# Following an electron out of a deep level

Take an electron bound 0.53 eV below the conduction band edge, modelled as sitting in a spherical well of radius 2.5 Å. An electric field is on, and we follow the electron in the direction in which the field pulls it. It starts below the bottom of the frame and needs heat to get out.

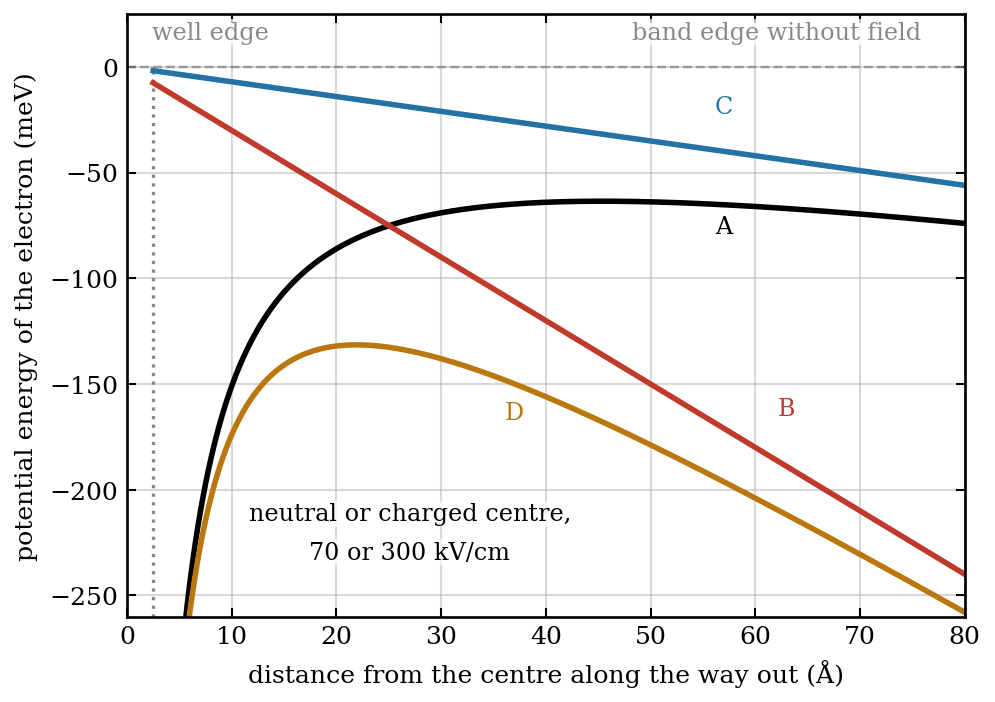

**1. Identify the path.** B and C are straight, so once outside the well the electron feels only the field: the centre it leaves is neutral. Their slopes give the field: 1 meV/Å means 100 kV/cm. A and D bend down steeply on the left, where a positively charged centre pulls the electron back. Further out, A nears C and D nears B: each pair shares a field.

**2. Find the highest point.** This is the hardest place on the trip. On B and C it lies right at the well edge; on A and D it is the rounded summit further out. Its depth below the dashed line is the barrier lowering $L$.

**3. Ignore the descent.** Beyond 25 Å, B runs below A, yet the electron on A has the lower barrier. B's long drop comes after the electron has already escaped.

**4. Check the summit.** Go straight up from A's summit to C. C lies half as far below the dashed line. At a summit the two forces balance, and for a $1/r$ attraction this means that field and centre contribute equally to $L$. D and B pass the same test.

**5. Turn height into rate.** For escape over the top, with tunnelling left out, emission along this path speeds up by $e^{L/k_BT}$, where $k_BT \approx 26$ meV at 300 K. B starts about 7.5 meV down, a factor of 1.3. Read $L$ for D and do the same: at the same field, the factor is well over a hundred.

**6. Change the field.** From C to B, $L$ grows 4.3-fold, like the field. From A to D it only about doubles, as $\sqrt{F}$ requires for field $F$. So the way the logarithm of the emission rate grows with field reveals the charge of the centre left behind.

Timing: a run of the calculation behind this took 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
